FINITE-SIZE ENSEMBLE CORRECTION TO g(r) AND S(k)

Problem. A periodic box holds a fixed number N of particles. Find, in powers of 1/N, how its pair distribution function and structure factor differ from those of the infinite fluid at the same density and temperature. Evaluate the corrections for 256 hard disks.

1. Conventions and premises

The particles are identical and classical, and they move in a periodic square of side L. "Volume" means area, so V = L² and ρ = N/V. The temperature is fixed, β = 1/(k_B T), and ν = βμ, where μ is the chemical potential. The symbols r and k denote vectors or their lengths, as the context requires. A prime is a derivative with respect to density at fixed temperature and fixed r or k. Orders such as O(N⁻²) refer to V → ∞ at fixed ρ.

Closed box. For a box with M particles the pair density is the canonical average

f(r; M/V) = (1/V) ⟨Σ_{i≠j} δ(r − r_i + r_j)⟩_M,   (1)

where the sum runs over ordered pairs and separations are taken to the nearest periodic image. We define g_N(r) = f(r; ρ)/ρ², with the divisor ρ² rather than N(N − 1)/V². There are M(M − 1) ordered pairs, so

∫_V f(r; M/V) d²r = M(M − 1)/V.   (2)

For M = N this gives the sum rule of the closed box,

1 + ρ ∫_V [g_N(r) − 1] d²r = 1 + (N − 1) − N = 0.   (3)

Open box. In the grand canonical ensemble M has the probability P(M) = exp(νM) Q_M/Ξ, where Q_M is the canonical partition function and Ξ normalises the distribution. We choose ν so that ⟨M⟩ = N. The pair density of the open box is written ρ²g(r), and

h(r) = g(r) − 1,   S(k) = 1 + ρ ∫ h(r) exp(−ik·r) d²r,   S₀ = S(0).

The results hold under three premises.

P1. The system is a single homogeneous, isotropic fluid phase. Its grand partition function obeys ln Ξ = βpV, where the pressure p of the infinite fluid is a smooth function of ν near the state considered, and 0 < S₀ < ∞.

P2. The function g(r) of the open box is that of the infinite fluid. At ρ and at neighbouring densities, h(r) is taken to be zero beyond a range r_c < L/2. Periodic images thus do not affect the open box.

P3. The closed-box pair density f(r; x) grows no faster than a power of x and of V. For densities x near ρ it has the expansion

f(r; x) = f₀(r; x) + f₁(r; x)/V + f₂(r; x)/V² + O(V⁻³),

uniformly in r. The coefficients are independent of V and have bounded derivatives in x up to the sixth.

2. Number fluctuations of the open box

Since ln Ξ generates the cumulants of M, P1 makes each cumulant proportional to V:

κ_n = ∂ⁿ ln Ξ/∂νⁿ = V c_n,   c_n = ∂ⁿ(βp)/∂νⁿ.

Here c₁ = ρ, and the chain rule gives c₂ = ∂ρ/∂ν = ρ ∂ρ/∂(βp).

To connect c₂ with S₀, average (2) over P(M) and use ⟨M²⟩ = N² + κ₂:

ρ² ∫_V g(r) d²r = (N² + κ₂ − N)/V.

Subtracting ρ²V = N²/V and dividing by ρ gives ρ ∫ h d²r = κ₂/N − 1. This is the compressibility relation,

S₀ = κ₂/N = c₂/ρ = ∂ρ/∂(βp).   (4)

Let ε = M/V − ρ be the density fluctuation. The relations between central moments and cumulants give

⟨ε⟩ = 0,   ⟨ε²⟩ = c₂/V,   ⟨ε³⟩ = c₃/V²,   ⟨ε⁴⟩ = 3c₂²/V² + c₄/V³.   (5)

In general ⟨εⁿ⟩ is a sum of products of cumulants of order two or higher, and a product of m cumulants scales as V^(m−n). For n = 5 we have m ≤ 2, and for n = 6 we have m ≤ 3. Both moments are therefore O(V⁻³).

3. The open box as a mixture of closed boxes

At a given M the grand canonical distribution of positions is the canonical one. Hence

ρ²g(r) = Σ_M P(M) f(r; M/V) = ⟨f(r; ρ + ε)⟩.   (6)

Densities far from ρ do not contribute to any power of 1/V. To see this, note that P1 gives ⟨exp(tM)⟩ = exp{V[βp(ν + t) − βp(ν)]}. By Markov's inequality the probability of ε > b, for a fixed b > 0, is at most

exp{−V[tb − c₂t²/2 + O(t³)]}.

The bracket is positive for small t > 0, so this probability decays exponentially with V. Negative t gives the same conclusion for ε < −b. The power-law bound in P3 cannot offset an exponential decay.

We may therefore insert the expansion of P3 into (6), expand each coefficient in a Taylor series about ρ, and average with (5). The linear terms drop out because ⟨ε⟩ = 0, and the sixth-order remainder is O(V⁻³). Collecting powers of 1/V,

ρ²g = f₀ + (1/V)[f₁ + (c₂/2) f₀″]
      + (1/V²)[f₂ + (c₂/2) f₁″ + (c₃/6) f₀‴ + (c₂²/8) f₀⁗] + O(V⁻³).   (7)

The coefficient c₂²/8 is 3c₂² divided by 4!.

By P2 the left side of (7) does not depend on V, so each square bracket vanishes. With c₂ = ρS₀ from (4),

f₀ = ρ²g,
f₁ = −(ρS₀/2)(ρ²g)″,
f₂ = −(c₂/2) f₁″ − (c₃/6) f₀‴ − (c₂²/8) f₀⁗.   (8)

The argument applies at every density near ρ, so these relations may be differentiated with respect to density.

4. The correction to g(r)

Divide f₀ + f₁/V by ρ² and use ρV = N. The result is g_N = g − (S₀/(2N))(ρ²g)″ + O(N⁻²), or

g(r) = g_N(r) + (S₀/(2N)) ∂²[ρ²g(r)]/∂ρ² + O(N⁻²).   (9)

This is the Lebowitz–Percus correction.

For r > r_c we have f₀ = ρ², so f₀″ = 2 and the higher derivatives vanish. Equation (8) then gives f₁ = −ρS₀ and f₂ = (ρS₀/2)(ρS₀)″ = S₀D, where we define the dimensionless number

D = (ρ/2)(ρS₀)″.   (10)

Beyond the correlation range g_N therefore equals, up to O(N⁻³), the plateau value

g_∞ = 1 − S₀/N + S₀D/N².   (11)

The first-order term expresses particle conservation. In the open fluid a particle at the origin and its surroundings carry a mean excess of 1 + ρ ∫ h d²r = S₀ particles. The closed box takes this excess from the remaining volume, which lowers the density there by S₀/V, a fraction S₀/N of ρ.

We keep the second-order term of (11) because an integral over a region comparable to the box multiplies it by a factor of order N.

Writing ρ²g = ρ² + ρ²h separates g_N into the plateau and short-ranged parts:

g_N − 1 = h − (S₀/(2N))(ρ²h)″ + w/N² + (g_∞ − 1) + O(N⁻³).   (12)

Here w = f₂ − S₀D is bounded and, like h, vanishes for r > r_c.

5. The correction to S(k)

Let Ω be a region of the box that contains the disk r ≤ r_c, and define

S_N(k; Ω) = 1 + ρ ∫_Ω [g_N(r) − 1] exp(−ik·r) d²r.

Insert (12) and treat its terms in turn.

• The leading 1 and the term h give S(k), because Ω contains the whole range of h.

• The transform of ρ²h is ρ[S(k) − 1], and the second derivative of ρ is zero. The second term therefore gives −(ρS₀/(2N))[ρS(k)]″.

• The term w/N² is integrated over a fixed area and gives O(N⁻²).

• The plateau contributes the constant ρ(g_∞ − 1) = −(S₀/V)(1 − D/N), multiplied by the integral of exp(−ik·r) over Ω.

• The remainder, multiplied by ρ and integrated over an area of at most V, gives O(N⁻²).

The sum is

S_N(k; Ω) = S(k) − (ρS₀/(2N))[ρS(k)]″
      − S₀(1 − D/N)(1/V) ∫_Ω exp(−ik·r) d²r + O(N⁻²).   (13)

(a) Whole box, nonzero allowed wave vector. Let k = (2π/L)(n₁, n₂), with integers n₁ and n₂ that are not both zero. The integral of exp(−ik·r) over the box vanishes, so the plateau drops out. By (1), the left side of (13) is then the structure factor of the closed box, S_N(k) = ⟨|Σ_j exp(−ik·r_j)|²⟩_N/N. Thus

S_N(k) = S(k) − (ρS₀/(2N)) ∂²[ρS(k)]/∂ρ² + O(N⁻²).   (14)

(b) Transform cut off at a radius R. Let Ω be a disk with r_c < R ≤ L/2 and area V_R = πR². The angular integral of exp(−ik·r) is 2πJ₀(kr), and the Bessel functions obey d[zJ₁(z)]/dz = zJ₀(z). Hence

∫_Ω exp(−ik·r) d²r = 2π ∫₀^R J₀(kr) r dr = V_R · 2J₁(kR)/(kR),

and (13) becomes

S_N(k; R) = S(k) − (ρS₀/(2N))[ρS(k)]″
      − S₀(1 − D/N)(V_R/V) · 2J₁(kR)/(kR) + O(N⁻²).   (15)

The last term written out oscillates with k. It does not shrink with N if R/L and kR are held fixed.

(c) Zero wave vector. As k → 0 we have 2J₁(kR)/(kR) → 1, and by (10) the second term of (15) becomes −S₀D/N. The expression factorises:

S_N(0; R) = S₀(1 − D/N)(1 − V_R/V) + O(N⁻²).   (16)

At fixed R/L, to leading order in 1/N, the estimate 1 + ρ ∫ (g_N − 1) d²r over the disk is therefore too low by S₀V_R/V. This deficit is set by the fraction of the box that the disk covers. Since V_R/V ≤ π/4, we may divide by 1 − V_R/V:

S_N(0; R)/(1 − V_R/V) = S₀(1 − D/N) + O(N⁻²).   (17)

The corrected estimate (17) reproduces S₀ with a relative error of −D/N at first order.

6. Checks

Sum rule. At k = 0, equation (13) gives (16) for any admissible region, with V_R standing for its area. For the whole box V_R = V, and (16) vanishes, as (3) requires.

Ideal gas. Here h = 0, so S₀ = 1 and D = 0, and (11) gives g_∞ = 1 − 1/N. Directly, f is uniform, and (2) gives g_N = N(N − 1)/N², which is the same value.

Lattice gas. Take V sites of unit area, each holding at most one particle, with no other interaction. Sums over sites replace the integrals. In the open system the sites are independent, so h = −1 at r = 0 and h = 0 elsewhere. Hence S₀ = 1 − ρ and D = −ρ. In the closed system two distinct sites are both occupied with probability N(N − 1)/[V(V − 1)], so that

g_N = 1 − (1 − ρ)/(N − ρ)   for r ≠ 0.

Its expansion is 1 − S₀/N − S₀ρ/N² + …, in agreement with (11). Summing over V_R sites that include the origin gives

S_N(0; R) = 1 − ρ − ρ(V_R − 1)(1 − ρ)/(N − ρ) = (1 − ρ)(1 − V_R/V)/(1 − ρ/N),

which agrees with (16) through order 1/N.

7. Numerical illustration: 256 hard disks

Take N = 256 disks of diameter σ at the area fraction η = πρσ²/4 = 0.4, and cut the integrals off at R = 10σ. The model has an assumed correlation range r_c = 6σ and an assumed equation of state of the scaled-particle form,

βp/ρ = 1/(1 − η)².

The numbers below belong to this model.

Model formulas. The derivative of η/(1 − η)² is (1 + η)/(1 − η)³, so (4) gives

S₀ = (1 − η)³/(1 + η).

Polynomial division gives ηS₀ = −η³ + 4η² − 7η + 8 − 8/(1 + η). Since η is proportional to ρ, equation (10) becomes

D = (η/2) d²(ηS₀)/dη² = η[4 − 3η − 8/(1 + η)³].

The virial theorem for hard disks reads βp/ρ = 1 + 2ηg(σ), where g(σ) is the contact value approached from outside. Therefore

g(σ) = (1 − η/2)/(1 − η)²,   d²[η²g(σ)]/dη² = (2 + η)/(1 − η)⁴,

and (9) gives, to first order,

g(σ) − g_N(σ) = (2 + η)/[2N(1 − η²)].

State of the box. The side is L = σ√(πN/(4η)) = 22.4σ, so r_c < R < L/2 holds. The model gives S₀ = 0.15429 and D = −0.0462.

Pair distribution function. By (11), the plateau lies below 1 by S₀/N = 6.03 × 10⁻⁴ at first order, and the second-order term is S₀D/N² = −1.09 × 10⁻⁷. At contact, g(σ) = 2.2222 and g_N(σ) = 2.2166. The contact shift, 0.00558, is 9.26 times the shift of the plateau.

Smallest allowed wave vector. For k₁ = 2π/L we have k₁R = 2.80. By (14) and (15), the transform cut off at R lies below the structure factor S_N(k₁) of the box by 0.0281.

Zero wave vector. The disk covers the fraction V_R/V = 0.625 of the box, so the leading deficit is S₀V_R/V = 0.0964. Equation (16) gives

S_N(0; R) = 0.0579,

which is 62.5 % below S₀. Dividing by 1 − V_R/V as in (17) gives 0.15431, which differs from the infinite-fluid value S₀ = 0.15429 by the relative amount −D/N = 1.80 × 10⁻⁴.

A deep dip at k = 0, the deficit just found, dominates the plateau term −S₀(1 − D/N)(V_R/V) · 2J₁(kR)/(kR) of (15), which is plotted against kσ for 256 disks at η = 0.4 with the cutoffs R = 10σ and R = 7σ. The dip still lowers the transform at the smallest allowed wave vector k₁, and beyond it the term oscillates about zero with a decaying amplitude. The larger cutoff deepens the dip in proportion to V_R and shortens the period of the oscillation.

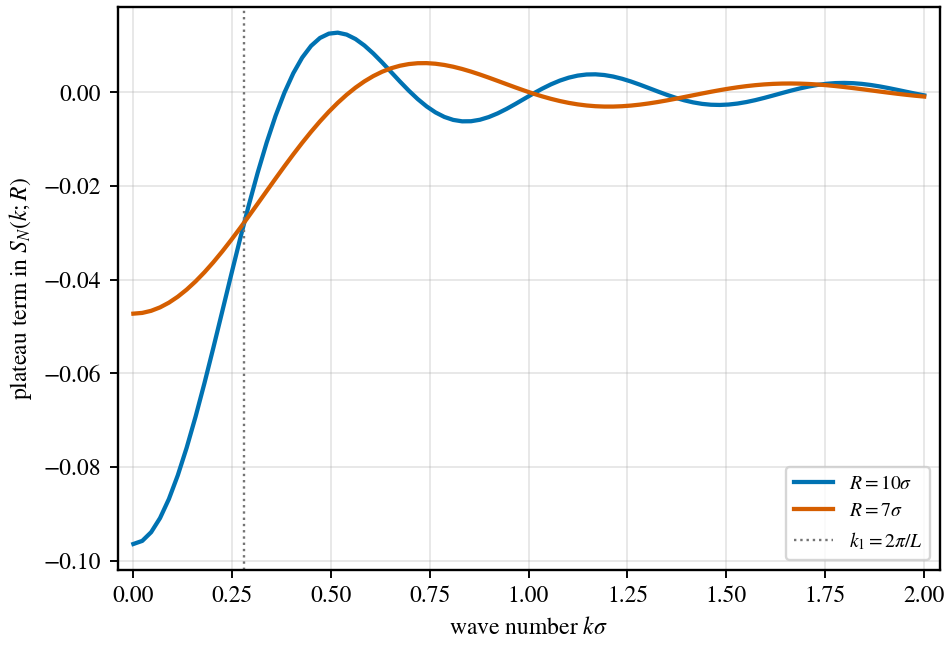

